# Copper at the floor of a plating cavity after the current is switched on

A straight cavity in resist has depth $L$ and a flat copper floor. Plating starts at $t=0$ with a constant current density. The task is to find the copper-ion concentration at the floor at every later time, by two independent routes.

## Model and conventions

The coordinate $x$ runs from the floor ($x=0$) to the mouth ($x=L$). The current density $i$ is the positive magnitude of the cathodic current per unit floor area, $n$ is the number of electrons per deposited ion, and $F$ is the Faraday constant. The premises are:

- Copper ions move by diffusion alone, along $x$, with constant diffusivity $D$.
- The resist walls neither consume nor release copper.
- The whole current deposits copper at the floor, and $L$ is fixed.
- The mouth is held at the bulk concentration $c_0$, which also fills the cavity at $t=0$.

Each unit of floor area consumes copper at the rate $J=i/(nF)$. It is convenient to work with the deficit $u=c_0-c$, which obeys

$$u_t=D\,u_{xx},\qquad u(L,t)=0,\qquad -D\,u_x(0,t)=J,\qquad u(x,0)=0 .$$

Two combinations set the scales of concentration and time:

$$\Delta=\frac{JL}{D}=\frac{iL}{nFD},\qquad \tau=\frac{4L^2}{\pi^2D}.$$

The result to be derived is

$$c(0,t)=c_0-\frac{iL}{nFD}\left[1-\frac{8}{\pi^2}\sum_{m=1,3,5,\dots}\frac{1}{m^2}\exp\left(-\frac{m^2\pi^2Dt}{4L^2}\right)\right].$$

## Route 1: steady profile plus decaying modes

**Remove the steady part.** The straight line $u_s(x)=\Delta(1-x/L)$ satisfies the diffusion equation and both boundary conditions, since its slope is $-\Delta/L=-J/D$. Define the part of the deficit still missing, $v=u_s-u$. Subtraction gives

$$v_t=D\,v_{xx},\qquad v_x(0,t)=0,\qquad v(L,t)=0,\qquad v(x,0)=\Delta\left(1-\frac{x}{L}\right).$$

**Choose the modes.** The functions

$$\varphi_m(x)=\cos(k_mx),\qquad k_m=\frac{m\pi}{2L},\qquad m=1,3,5,\dots$$

have zero slope at the floor and vanish at the mouth. By the Sturm–Liouville theorem they form a complete orthogonal set on $0\le x\le L$ for these boundary conditions. Each has $\int_0^L\varphi_m^2\,dx=L/2$, so the amplitude of mode $m$ in $v$ is

$$a_m(t)=\frac{2}{L}\int_0^L v\,\varphi_m\,dx .$$

**Find how each amplitude evolves.** Differentiate, insert the diffusion equation and integrate by parts twice:

$$\frac{da_m}{dt}=\frac{2D}{L}\left(\Big[v_x\varphi_m-v\varphi_m'\Big]_0^L+\int_0^L v\,\varphi_m''\,dx\right).$$

At the mouth $\varphi_m=0$ and $v=0$; at the floor $v_x=0$ and $\varphi_m'=0$. The bracket therefore vanishes. With $\varphi_m''=-k_m^2\varphi_m$,

$$\frac{da_m}{dt}=-Dk_m^2a_m,\qquad a_m(t)=a_m(0)\,e^{-Dk_m^2t}=a_m(0)\,e^{-m^2t/\tau}.$$

**Find the starting amplitudes.** One integration by parts gives

$$\int_0^L(L-x)\cos(k_mx)\,dx=\frac{1-\cos(k_mL)}{k_m^2}=\frac{1}{k_m^2},$$

because $k_mL$ is an odd multiple of $\pi/2$. Hence

$$a_m(0)=\frac{2\Delta}{L^2k_m^2}=\frac{8\Delta}{m^2\pi^2}.$$

**Evaluate at the floor.** The series for $v$ converges uniformly, since its terms are bounded by $8\Delta/(m^2\pi^2)$. It may therefore be evaluated at $x=0$, where $\varphi_m=1$ and $u_s=\Delta$:

$$u(0,t)=\Delta-v(0,t)=\Delta\left[1-\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{e^{-m^2t/\tau}}{m^2}\right].$$

Subtracting this deficit from $c_0$ gives the stated result.

## Route 2: Laplace transform in time

**Transform the problem.** Let $U(x,s)=\int_0^\infty e^{-st}u(x,t)\,dt$ with $s>0$. The initial deficit is zero, so

$$U_{xx}=q^2U,\qquad q=\sqrt{s/D},\qquad U(L,s)=0,\qquad -D\,U_x(0,s)=\frac{J}{s}.$$

**Solve in depth.** The condition at the mouth selects $\sinh[q(L-x)]$, and the condition at the floor fixes its factor:

$$U(x,s)=\frac{J}{sDq}\,\frac{\sinh[q(L-x)]}{\cosh(qL)},\qquad U(0,s)=\frac{\Delta}{s}\,\frac{\tanh(qL)}{qL}.$$

**Expand the floor value.** The Mittag-Leffler expansion of the hyperbolic tangent is

$$\frac{\tanh z}{z}=\sum_{m\ \mathrm{odd}}\frac{8}{m^2\pi^2+4z^2}.$$

For $z=qL$, $4z^2=4sL^2/D=\pi^2\tau s$. Therefore

$$U(0,s)=\frac{8\Delta}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{s\,(m^2+\tau s)}.$$

**Return to time.** Each term is the transform of a simple saturation curve:

$$\int_0^\infty e^{-st}\,\frac{1-e^{-m^2t/\tau}}{m^2}\,dt=\frac{1}{s\,(m^2+\tau s)}.$$

These curves are non-negative, so Tonelli's theorem permits the sum and the integral to be exchanged. A continuous function is fixed by its Laplace transform, hence

$$u(0,t)=\frac{8\Delta}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1-e^{-m^2t/\tau}}{m^2}.$$

Letting $z\to0$ in the tangent expansion gives $\sum_{m\ \mathrm{odd}}1/m^2=\pi^2/8$. The constant terms add up to $\Delta$, and the expression becomes the one found by Route 1.

## Reading the result

**Slowest relaxation.** Mode $m$ decays with time constant $\tau/m^2$. The longest belongs to $m=1$ and equals $\tau=4L^2/(\pi^2D)$; the next is $\tau/9$. Halving the depth divides $\tau$ by four and $\Delta$ by two.

**Allowed current.** Every exponential decreases with time, so the floor concentration falls steadily towards $c_0-\Delta$. It remains positive if $\Delta<c_0$, which means

$$i<i_{\lim}=\frac{nFDc_0}{L}.$$

**Early times.** In $U(0,s)$ write $\tanh(qL)=1+2\sum_{j\ge1}(-1)^je^{-2jqL}$. The leading term is $J/(\sqrt D\,s^{3/2})$, whose inverse gives

$$u(0,t)\approx 2J\sqrt{\frac{t}{\pi D}} .$$

The other terms follow from the standard inverse, for $a\ge0$,

$$\frac{e^{-a\sqrt s}}{s^{3/2}}\;\longrightarrow\;2\sqrt{\frac{t}{\pi}}\,e^{-a^2/(4t)}-a\,\mathrm{erfc}\left(\frac{a}{2\sqrt t}\right),\qquad a=\frac{2jL}{\sqrt D}.$$

This inverse decreases as $a$ grows, because its derivative with respect to $a$ is $-\mathrm{erfc}[a/(2\sqrt t)]$. The corrections therefore alternate in sign and shrink, and the first one bounds their sum. Relative to the square-root law, the error is at most $2e^{-L^2/(Dt)}$. The leading term contains no $L$.

## Worked case: a copper pillar

Take a cavity of depth 50 µm, a floor current density of 100 mA/cm², $n=2$ and a bath with $c_0=$ 800 mol/m³ of copper ions. The diffusivity is an assumed model parameter, $D=$ 5 × 10⁻¹⁰ m²/s, so the numbers below belong to this model bath.

- Final concentration drop: $\Delta=$ 518 mol/m³.
- Final floor concentration: $c_0-\Delta=$ 282 mol/m³.
- Slowest relaxation time: $\tau=$ 2.03 s.
- Limiting current density: $i_{\lim}=$ 154 mA/cm².

The applied current lies below the limit, so the floor concentration stays positive. The full series gives:

| Time (s) | Fraction of final drop | Floor concentration (mol/m³) |
|---:|---:|---:|
| 0.5 | 0.357 | 615 |
| 1 | 0.504 | 539 |
| 2 | 0.698 | 438 |
| 5 | 0.931 | 317 |
| 10 | 0.994 | 285 |

At 0.5 s the square-root law gives a drop of 185 mol/m³, with a relative error of at most 9.1 × 10⁻⁵. Setting the remaining fraction of the drop to one twentieth and solving the series for time gives 5.65 s.

The concentration drop at the floor, $u(0,t)=c_0-c(0,t)$, is plotted against time on logarithmic axes for a depth of 50 µm, a current density of 100 mA/cm² and $D=$ 5 × 10⁻¹⁰ m²/s. The full series follows the square-root law until about $\tau$, then bends away from it and levels off at $\Delta$.

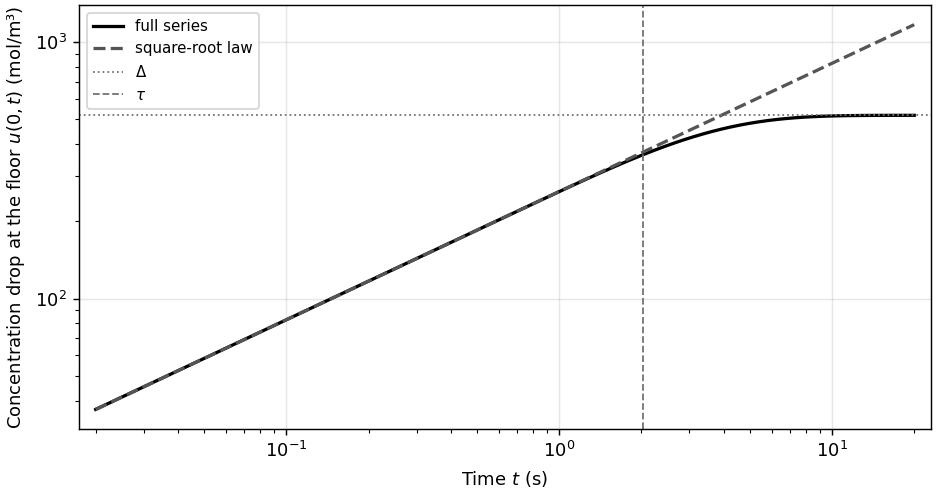

## What each route assumes

Both routes use every premise listed under the model: one-dimensional diffusion with constant $D$, inert walls, complete use of the current for deposition, fixed depth, and a mouth held at $c_0$. Both also use a constant current and a uniform starting concentration. They differ in the mathematics they add.

**Route 1** assumes that a steady profile can be subtracted, and it exhibits that profile. It then relies on the completeness of the cosine modes. The uniform start enters through $a_m(0)$ alone; a different starting profile changes these amplitudes and leaves the decay rates $m^2/\tau$ unchanged.

**Route 2** assumes that the deficit has a Laplace transform for $s>0$, and it relies on the uniqueness of that transform and on the expansion of $\tanh z$. It needs no steady profile in advance: $\Delta$ emerges from the sum of the constant terms. The constant current enters through $J/s$; a time-dependent current replaces this factor by the transform of $i(t)/(nF)$. The uniform start enters when the initial-value term is set to zero.